Dear colleague,

The in-band power of your pulsed 6.7 nm gadolinium source has a ceiling set by radiance and etendue. Let $\lambda$ be the band centre, $\Delta\lambda$ the full width of the mirror band, $f$ the repetition rate, $\tau$ the emission time per pulse and $G=\int\cos\theta\,dA\,d\Omega$ the etendue accepted by the optics, in vacuum. The Planck radiance, per unit wavelength and summed over both polarisations, is
\begin{equation}
B_\lambda(T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{x}-1},\qquad x=\frac{hc}{\lambda k_BT}.
\label{eq:planck}
\end{equation}

\textbf{The bound.} I assume that the source radiance is at most $B_{\lambda'}(T)$ at every wavelength $\lambda'$ in the band during emission, and zero between pulses. The optics are passive and linear, without gain or frequency conversion, so they cannot raise the radiance. Integrating the radiance over accepted rays, band and time gives, for $f\tau\le1$,
\begin{equation}
P\le f\tau G\int_{\lambda-\Delta\lambda/2}^{\lambda+\Delta\lambda/2}B_{\lambda'}(T)\,d\lambda'.
\label{eq:bound}
\end{equation}
In the limit of a narrow band the right-hand side becomes
\begin{equation}
P_{\max}=f\tau\,B_\lambda(T)\,\Delta\lambda\,G .
\label{eq:narrow}
\end{equation}
Equality requires Planck radiance throughout the emission time, a completely filled etendue and lossless transfer.

\textbf{Dimensional analysis.} The nine quantities $P,f,\tau,\lambda,\Delta\lambda,G,k_BT,h,c$ contain three independent dimensions, which leaves six groups: $P\lambda^2/(hc^2)$, $f\tau$, $c\tau/\lambda$, $\delta=\Delta\lambda/\lambda$, $G/\lambda^2$ and $x$. Energy adds over emission time and over rays, so the ceiling is linear in $f\tau$ and in $G$. The radiance ceiling does not depend on $\tau$, so $c\tau/\lambda$ drops out. With $\lambda'=\lambda u$, the right-hand side of \eqref{eq:bound} becomes
\begin{equation}
\frac{P\lambda^2}{hc^2}=f\tau\,\frac{G}{\lambda^2}\,\Phi(x,\delta),\qquad
\Phi=2\int_{1-\delta/2}^{1+\delta/2}\frac{u^{-5}\,du}{e^{x/u}-1}.
\label{eq:phi}
\end{equation}
This form uses ray optics and a spectrum resolved within one pulse. Its premises are therefore $G\gg\lambda^2$ and $\tau\gg\lambda^2/(c\,\Delta\lambda)$.

\textbf{Temperature.} The two limits of the Planck factor are
\begin{equation}
\frac{1}{e^x-1}=
\begin{cases}
\dfrac1x\left(1-\dfrac x2+\dfrac{x^2}{12}+\dots\right), & x\ll1,\\[2ex]
e^{-x}\left(1+e^{-x}+\dots\right), & x\gg1 .
\end{cases}
\label{eq:temp}
\end{equation}
The ceiling thus grows in proportion to $T$ for $x\ll1$ and as $e^{-hc/(\lambda k_BT)}$ for $x\gg1$. The local exponent is
\begin{equation}
s=\frac{\partial\ln P_{\max}}{\partial\ln T}=\frac{x}{1-e^{-x}} .
\label{eq:s}
\end{equation}
Its asymptotes, $1$ and $x$, meet at $x=1$, which I take as the crossover: $k_BT_*=hc/\lambda$.

\textbf{Wavelength.} Hold $T$, $G$, $f\tau$ and the relative width $\delta$ fixed. Then
\begin{equation}
P_{\max}=f\tau G\,\delta\,\frac{2(k_BT)^4}{h^3c^2}\,\frac{x^4}{e^x-1},
\qquad \frac{\partial\ln P_{\max}}{\partial\ln\lambda}=s-4 .
\label{eq:wave}
\end{equation}
At long wavelength the last factor is $x^3(1-x/2+\dots)$, so the ceiling falls as $\lambda^{-3}$. At short wavelength it is $x^4e^{-x}(1+e^{-x}+\dots)$. The regimes are separated by the maximum at $s=4$, which is
\begin{equation}
x_m=4+W_0(-4e^{-4})=3.92,
\label{eq:xm}
\end{equation}
where $W_0$ is the principal Lambert function.

\textbf{Bandwidth.} Expand the integrand of \eqref{eq:phi} about $u=1$. The linear term cancels by symmetry, and the quadratic term gives
\begin{equation}
\Phi=\frac{2\delta}{e^x-1}\left[1+\frac{C\delta^2}{24}+O(\delta^4)\right],\qquad
C=30-12s+2s^2-xs .
\label{eq:band}
\end{equation}
For the opposite limit, open the band from zero wavelength to $\Lambda$ and set $X=hc/(\Lambda k_BT)\ll1$:
\begin{equation}
\int_0^\Lambda B_{\lambda'}\,d\lambda'=\frac{2(k_BT)^4}{h^3c^2}
\left[\frac{\pi^4}{15}-\frac{X^3}{3}+\frac{X^4}{8}+\dots\right].
\label{eq:wide}
\end{equation}
The leading term is $\sigma T^4/\pi$, with $\sigma$ the Stefan--Boltzmann constant. Extrapolated linearly, $B_\lambda\Delta\lambda$ equals this full-spectrum value at $\Delta\lambda_*=\sigma T^4/(\pi B_\lambda)$, which I take as the formal crossover width. A band centred at $\lambda$ has $\Delta\lambda\le2\lambda$, so it cannot reach $\Delta\lambda_*$ if $\Delta\lambda_*>2\lambda$.

\textbf{Etendue and source size.} Model the plasma as a sphere of radius $r$ whose light is collected over a solid angle $\Omega$. In each direction the sphere presents the projected area $\pi r^2$, so the collected rays have etendue $G_s=\pi r^2\Omega$. Delivered rays must belong both to this set and to the acceptance of the optics. Hence $G$ in \eqref{eq:narrow} is replaced by
\begin{equation}
G_e=\min(G,G_s).
\label{eq:ge}
\end{equation}
For $G<G_s$ the ceiling grows linearly with $G$ and is independent of $r$. For $G>G_s$ it grows as $r^2$ and is independent of $G$. This bound is piecewise linear in $G$, so neither branch carries a correction within ray optics. The crossover radius is $r_*=\sqrt{G/(\pi\Omega)}$.

\textbf{Repetition rate and emission time.} For $f\tau<1$ the ceiling is linear in both. For $f\tau>1$ successive emission windows overlap and the source may emit continuously, but its radiance is still capped. The factor $f\tau$ then becomes $\min(f\tau,1)$, again without a correction on either branch. The crossover is a pulse period equal to $\tau$.

\textbf{Numbers for a model source.} Take $\lambda=6.7$ nm, $f=50000$ s$^{-1}$ and $G=1$ mm$^2$ sr as operating conditions. The model parameters are assumed: $\Delta\lambda=0.04$ nm, $k_BT=100$ eV, $\tau=10$ ns, $r=0.1$ mm and $\Omega=5$ sr. The results belong to this model, not to gadolinium as a material. The crossovers are:

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Value \\ \hline
$k_BT$ & $hc/\lambda$ & 185 eV \\
$\lambda$ at fixed $\delta$ & $hc/(x_mk_BT)$ & 3.16 nm \\
$\Delta\lambda$ & $\sigma T^4/(\pi B_\lambda)$ & 19.9 nm \\
$G$ & $\pi r^2\Omega$ & 0.157 mm$^2$ sr \\
$r$ & $\sqrt{G/(\pi\Omega)}$ & 0.252 mm \\
$1/f$ & $\tau$ & 10 ns
\end{tabular}
\end{center}

The formal width $\Delta\lambda_*$ exceeds $2\lambda=13.4$ nm, so a band centred at $\lambda$ cannot reach it here.

The premises of \eqref{eq:phi} hold: $\lambda^2=44.9$ nm$^2$ lies far below both etendues, and $\lambda^2/(c\,\Delta\lambda)=3.74$ fs lies far below $\tau$.

Here $x=1.85$, on the cold side of the temperature crossover, and the local exponent is $s=2.20$. The leading hot form $1/x$ gives 2.90 times the full Planck factor, and the leading cold form $e^{-x}$ gives 0.843 times it. The full factor is therefore used below. The bandwidth coefficient is $C=9.23$, which raises the narrow-band value by 13.7 parts per million.

If the source filled the optics, \eqref{eq:narrow} would allow 32.9 kW. This model source does not fill them, because $G_s<G$. Its ceiling is
\begin{equation}
P_{\max}=f\tau B_\lambda(T)\,\Delta\lambda\,G_s=5.17\ \text{kW}.
\label{eq:number}
\end{equation}
Enlarging $G$ at fixed $\Omega$ and $r$ leaves this value unchanged. Enlarging the plasma at constant temperature raises it as $r^2$, up to $r_*$.

\textbf{The temperature a power target demands.} Since $s>0$, the ceiling rises with $T$, and a required power $P_0$ fixes a minimum temperature. In the narrow-band limit, with $P_1=2hc^2f\tau\,\Delta\lambda\,G_e/\lambda^5$,
\begin{equation}
k_BT_{\min}=\frac{hc/\lambda}{\ln(1+P_1/P_0)} .
\label{eq:tmin}
\end{equation}
For $P_0\gg P_1$ this becomes $(hc/\lambda)(P_0/P_1+1/2+\dots)$. For $P_0\ll P_1$ the denominator is $\ln(P_1/P_0)+P_0/P_1+\dots$, so the minimum temperature grows as $1/\ln(P_1/P_0)$ to leading order. For a target of $P_0=500$ W, the model source needs $k_BT$ of at least 45.9 eV.

The plot below shows the narrow-band ceiling of the model source against $k_BT$, with the leading hot and cold forms, at fixed $\lambda=6.7$ nm, $\Delta\lambda=0.04$ nm, $f=50000$ s$^{-1}$, $\tau=10$ ns and $G_s=0.157$ mm$^2$ sr. The full curve follows the cold form at low temperature and approaches the hot form well above the crossover; between these limits it lies below the hot form and above the cold one. It meets the target $P_0$ at the minimum temperature just found, where the ceiling still rises much faster than in proportion to $T$.

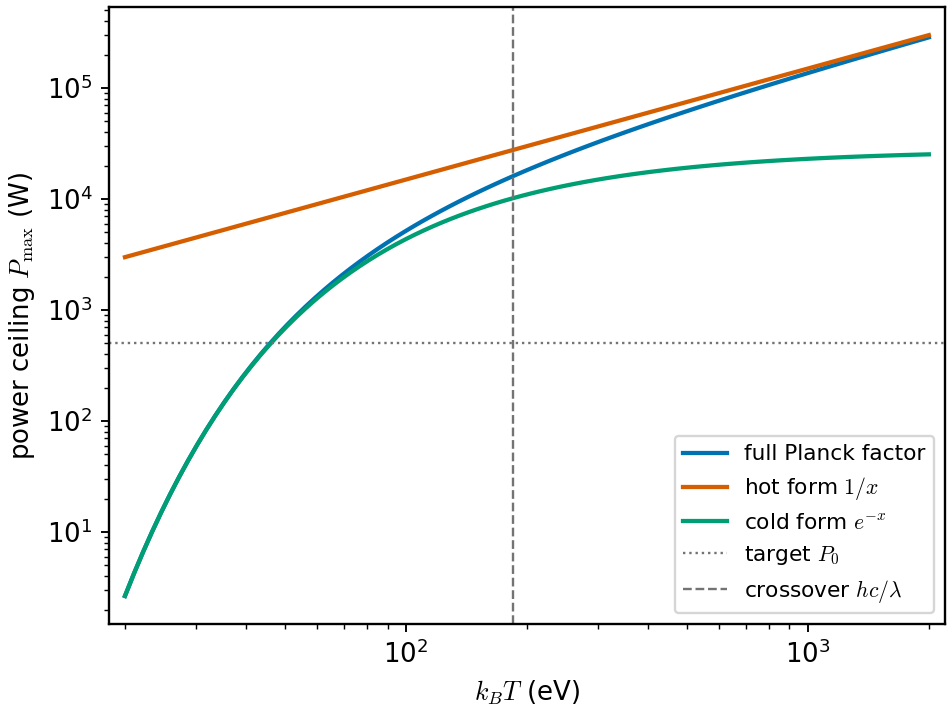

